# Appendix: A CZ gate from two root-SWAP exchange pulses

Exchange between two electron spins conserves the total spin, whereas a controlled-Z gate (CZ) is diagonal in the states of the individual spins. This appendix derives how two equal exchange pulses, separated by a $\pi$ rotation of one spin about $z$, produce CZ up to single-spin $z$ rotations and a global phase. It then fixes the pulse duration for a finite rise time.

## 1. Premises and conventions

The model is a double quantum dot with one electron in each dot. Each electron stays in one orbital and valley state, so that its spin is the one remaining degree of freedom. The evolution is unitary.

The spin operators are dimensionless, $\mathbf S_j=\boldsymbol\sigma_j/2$, with $j=1,2$. The computational states obey $\sigma_z\lvert0\rangle=\lvert0\rangle$ and $\sigma_z\lvert1\rangle=-\lvert1\rangle$, and matrices use the order $00,01,10,11$, with spin 1 written first. Operator products act from right to left. Rotations about $z$ are

$$R_j(\varphi)=e^{-i\varphi\sigma_{jz}/2},\qquad R_j(\pi)=-i\sigma_{jz}.$$

The target gate is $\mathrm{CZ}=\mathrm{diag}(1,1,1,-1)$.

While exchange is on, both spins have the same Zeeman energy $E_Z$, and the Hamiltonian is

$$H_{\rm lab}(t)=E_Z(S_{1z}+S_{2z})+J(t)\,\mathbf S_1\cdot\mathbf S_2 .$$

The exchange term is invariant under a common rotation of both spins, so it commutes with $S_{1z}+S_{2z}$. In the frame rotating with the common Zeeman frequency the first term therefore disappears and the second is unchanged:

$$H(t)=J(t)\,\mathbf S_1\cdot\mathbf S_2 .$$

Between the exchange pulses, $J=0$ and a Zeeman shift of spin 1 alone produces its $z$ rotation. This shift also commutes with $S_{1z}+S_{2z}$, so the same frame serves for the whole sequence.

## 2. Propagator of one exchange pulse

The Hamiltonians at different times are multiples of the same operator and commute. The time-ordered exponential is then an ordinary one,

$$U(\theta)=e^{-i\theta\,\mathbf S_1\cdot\mathbf S_2},\qquad \theta=\frac1\hbar\int J(t)\,dt .$$

The pulse shape enters through its area alone.

To evaluate the exponential, let $\mathbf S=\mathbf S_1+\mathbf S_2$. Since $\mathbf S_1^2=\mathbf S_2^2=3/4$,

$$\mathbf S_1\cdot\mathbf S_2=\tfrac12\left(\mathbf S^2-\tfrac32\right).$$

This equals $1/4$ on the triplet, where $\mathbf S^2=2$, and $-3/4$ on the singlet, where $\mathbf S^2=0$. The operator $P$ that exchanges the two spin states equals $+1$ on the symmetric triplet and $-1$ on the antisymmetric singlet. Hence

$$\mathbf S_1\cdot\mathbf S_2=\tfrac12P-\tfrac14 .$$

Because $P^2=1$, the exponential series separates into even and odd powers of $P$:

$$U(\theta)=e^{i\theta/4}\left(\cos\tfrac\theta2-iP\sin\tfrac\theta2\right).$$

For $\theta=\pi$ this gives

$$U(\pi)=e^{-i\pi/4}P,$$

which is SWAP up to a global phase. For $\theta=\pi/2$,

$$U(\pi/2)=e^{i\pi/8}\,\frac{1-iP}{\sqrt2},\qquad U(\pi/2)^2=U(\pi).$$

The pulse of area $\pi/2$ is therefore a root-SWAP, again up to a global phase.

## 3. Why a rotation between the pulses is needed

The matrix element of $U(\theta)$ between $\lvert01\rangle$ and $\lvert10\rangle$ is $-ie^{i\theta/4}\sin(\theta/2)$. Multiplication by $z$ rotations before or after the pulse changes its phase but not its modulus. A diagonal gate thus requires $\sin(\theta/2)=0$, and then $U(\theta)$ is a multiple of the identity.

The identity is not equivalent to CZ under $z$ rotations. For a diagonal gate with phases $\phi_{ab}$, define

$$\Phi=\phi_{00}+\phi_{11}-\phi_{01}-\phi_{10}\pmod{2\pi}.$$

A global phase cancels in $\Phi$. A $z$ rotation of one spin adds a phase that depends on that spin's state alone, and this phase cancels as well. The identity has $\Phi=0$, while CZ has $\Phi=\pi$. One exchange pulse combined with $z$ rotations before and after it consequently cannot give CZ.

Two consecutive pulses without an intervening rotation do not help, because $U(\theta_2)U(\theta_1)=U(\theta_1+\theta_2)$ is again a single pulse. A $\pi$ rotation of one spin about $z$ between them changes the sign of the part of the exchange that flips the spins, as Section 4 shows.

## 4. Two pulses with a $\pi$ rotation between them

Write $X=\sigma_{1x}\sigma_{2x}$, $Y=\sigma_{1y}\sigma_{2y}$ and $Z=\sigma_{1z}\sigma_{2z}$, so that

$$\mathbf S_1\cdot\mathbf S_2=\tfrac14(X+Y+Z).$$

These three products commute pairwise. For example,

$$XY=(\sigma_{1x}\sigma_{1y})(\sigma_{2x}\sigma_{2y})=(i\sigma_{1z})(i\sigma_{2z})=-Z,$$

and in the opposite order $YX=(-i\sigma_{1z})(-i\sigma_{2z})=-Z$. The other pairs follow by cyclic permutation of $x,y,z$.

Let the first pulse have area $\theta_1$ and the second $\theta_2$. The sequence is

$$W(\theta_1,\theta_2)=U(\theta_2)R_1(\pi)U(\theta_1)
=R_1(\pi)\left[R_1(\pi)^\dagger U(\theta_2)R_1(\pi)\right]U(\theta_1).$$

A $\pi$ rotation about $z$ reverses $\sigma_{1x}$ and $\sigma_{1y}$ and leaves $\sigma_{1z}$ unchanged. The operator in brackets is therefore

$$R_1(\pi)^\dagger U(\theta_2)R_1(\pi)=e^{-i\theta_2(-X-Y+Z)/4}.$$

All exponents now commute, and they add:

$$W(\theta_1,\theta_2)=R_1(\pi)\,
e^{-i(\theta_1+\theta_2)Z/4}\,
e^{-i(\theta_1-\theta_2)(X+Y)/4}.$$

The contributions to $Z$ add, while those to $X+Y$ subtract. For equal areas $\theta_1=\theta_2=\theta$ the spin-flip factor is the identity, and

$$W(\theta,\theta)=R_1(\pi)\,e^{-i\theta Z/2}.$$

This gate is diagonal for every $\theta$. Its factor $R_1(\pi)$ does not contribute to $\Phi$. The factor $e^{-i\theta Z/2}$ has phase $-\theta/2$ on $00$ and $11$, and $+\theta/2$ on $01$ and $10$, so

$$\Phi=-2\theta\pmod{2\pi}.$$

The condition $\Phi=\pi$ selects $\theta=\pi/2$ as the smallest positive area. Each exchange pulse is then a root-SWAP.

## 5. The remaining single-spin rotations

Set $W=W(\pi/2,\pi/2)=-i\sigma_{1z}e^{-i\pi Z/4}$. The table lists its diagonal elements and those of the correction $R_1(\pi/2)R_2(-\pi/2)$.

| State | $W$ | Correction | Product |
|---|---|---|---|
| 00 | $e^{-3i\pi/4}$ | $1$ | $e^{-3i\pi/4}$ |
| 01 | $e^{-i\pi/4}$ | $-i$ | $e^{-3i\pi/4}$ |
| 10 | $e^{3i\pi/4}$ | $i$ | $e^{-3i\pi/4}$ |
| 11 | $e^{i\pi/4}$ | $1$ | $-e^{-3i\pi/4}$ |

The last column is $e^{-3i\pi/4}\,\mathrm{CZ}$. Therefore

$$\boxed{\mathrm{CZ}=e^{3i\pi/4}\,R_1(\pi/2)\,R_2(-\pi/2)\,
U(\pi/2)\,R_1(\pi)\,U(\pi/2)}.$$

The correction can be rearranged by splitting off a common rotation of both spins:

$$R_1(\pi/2)R_2(-\pi/2)=\left[R_1(-\pi/2)R_2(-\pi/2)\right]R_1(\pi).$$

The bracket commutes with exchange and with every $z$ rotation. It can be supplied by changing the phase of the common rotating frame, which takes no time. The physical sequence is then exchange, $R_1(\pi)$, exchange, $R_1(\pi)$.

## 6. Effect of errors in the pulse area

**Equal errors.** Let both areas be $\pi/2+\delta$. With the rotations of Section 5 unchanged, the gate obtained is CZ multiplied by $e^{-i\delta Z/2}$, up to a global phase. Its average fidelity is the squared overlap between the obtained and intended output states, averaged uniformly over all pure two-spin input states.

Let $p_k$ be the probabilities of the four computational states in the input, and let $\epsilon_k=\mp\delta/2$ be the error phases. The overlap is $\sum_kp_ke^{i\epsilon_k}$. For uniformly distributed pure states, the $p_k$ are uniformly distributed over the region $p_k\ge0$, $\sum_kp_k=1$. One probability then has the density $3(1-p)^2$, and

$$\langle p_k^2\rangle=\int_0^1 3p^2(1-p)^2\,dp=\tfrac1{10}.$$

By symmetry $\langle p_k\rangle=1/4$. Averaging $p_k\sum_lp_l=p_k$ gives, for $k\ne l$,

$$\langle p_kp_l\rangle=\tfrac13\left(\tfrac14-\tfrac1{10}\right)=\tfrac1{20}.$$

The average fidelity is thus

$$F=\frac1{20}\left(4+\Big|\sum_ke^{i\epsilon_k}\Big|^2\right)
=\frac{4+16\cos^2(\delta/2)}{20},$$

and the infidelity is

$$1-F=\tfrac45\sin^2(\delta/2).$$

**Unequal errors.** If the areas differ, the factor $e^{-i(\theta_1-\theta_2)(X+Y)/4}$ remains. On $\lvert01\rangle$ and $\lvert10\rangle$, the operator $X+Y$ exchanges the two states and multiplies them by 2. On $\lvert00\rangle$ and $\lvert11\rangle$ it vanishes. The probability of passing from $\lvert01\rangle$ to $\lvert10\rangle$ is therefore

$$p_{\rm flip}=\sin^2\frac{\theta_1-\theta_2}{2}.$$

Equal areas thus remove spin flips, and the value of the common area sets the controlled phase.

## 7. Pulse with a finite rise time

Let the exchange rise from zero to $J_0$ in a time $t_r$, stay at $J_0$ for a time $t_p$, and fall to zero in the time-reversed way. The rise time here is the full duration of the rise of $J(t)$. The assumed ramp is

$$J(t)=J_0\sin^2\left(\frac{\pi t}{2t_r}\right),\qquad 0\le t\le t_r .$$

With $u=t/t_r$, each ramp contributes

$$J_0t_r\int_0^1\sin^2\left(\frac{\pi u}{2}\right)du=\tfrac12J_0t_r .$$

The two ramps and the plateau together give

$$\theta=\frac{J_0(t_p+t_r)}{\hbar}.$$

Setting $\theta=\pi/2$ and using $h=2\pi\hbar$ yields

$$t_p=\frac{h}{4J_0}-t_r,\qquad t_r\le\frac{h}{4J_0}.$$

The inequality expresses $t_p\ge0$. The whole exchange pulse lasts

$$t_{\rm ex}=t_p+2t_r=\frac{h}{4J_0}+t_r .$$

If the plateau is instead set to $h/(4J_0)$ and the ramps are added without correction, the area exceeds $\pi/2$ by

$$\delta=\frac{J_0t_r}{\hbar}.$$

For the $z$ rotation, a constant Zeeman shift $E_1$ of spin 1 gives the Hamiltonian $E_1S_{1z}$. The angle $\pi$ requires $E_1t_z/\hbar=\pi$, or

$$t_z=\frac{h}{2E_1}.$$

## 8. Numerical illustration: a Si-MOS double dot

Consider a model Si-MOS double dot with plateau exchange $J_0/h=100$ MHz. The rise time is assumed to be $t_r=0.5$ ns, and the Zeeman shift used for the $z$ rotation is assumed to be $E_1/h=20$ MHz. This shift is switched abruptly and is present while $J=0$.

A rectangular root-SWAP pulse would last $h/(4J_0)=2.50$ ns. With the assumed ramps, the plateau must be shortened to

$$t_p=2\ \text{ns},$$

and the complete exchange pulse lasts $t_{\rm ex}=3$ ns. Each $\pi$ rotation of spin 1 takes $t_z=25$ ns. The sequence of two exchange pulses and two such rotations has the duration

$$T=2t_{\rm ex}+2t_z=56\ \text{ns}.$$

The common rotation that completes CZ is supplied by the frame phase and adds nothing to $T$.

If both plateaus are left at the rectangular value, each pulse has the excess area $\delta=0.314$ rad. The gate remains diagonal, but its average infidelity is

$$1-F=0.0196.$$

If the first pulse alone has this excess and the second is correct, an input $\lvert01\rangle$ emerges as $\lvert10\rangle$ with probability $p_{\rm flip}=0.0245$. With both plateaus set to $2$ ns, both areas equal $\pi/2$, and within the stated model the sequence gives CZ.

Leaving both plateaus at $h/(4J_0)$, without correcting for the ramps, gives the average infidelity plotted here against the rise time, with $J_0/h$ held at 50, 100 and 200 MHz. The error vanishes for abrupt switching and grows with $t_r$, more steeply for stronger exchange.

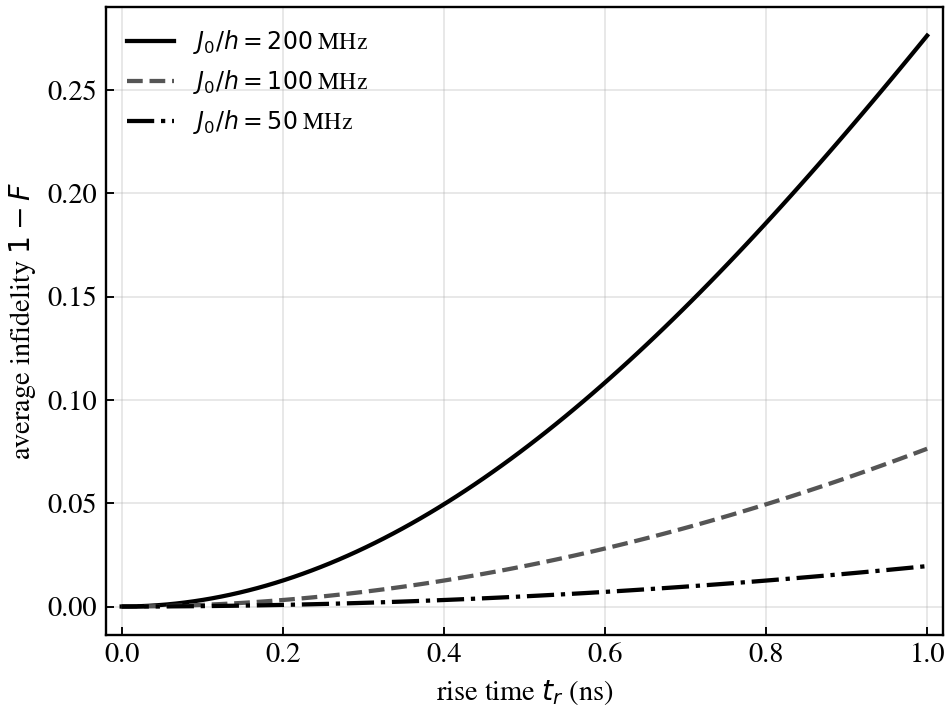

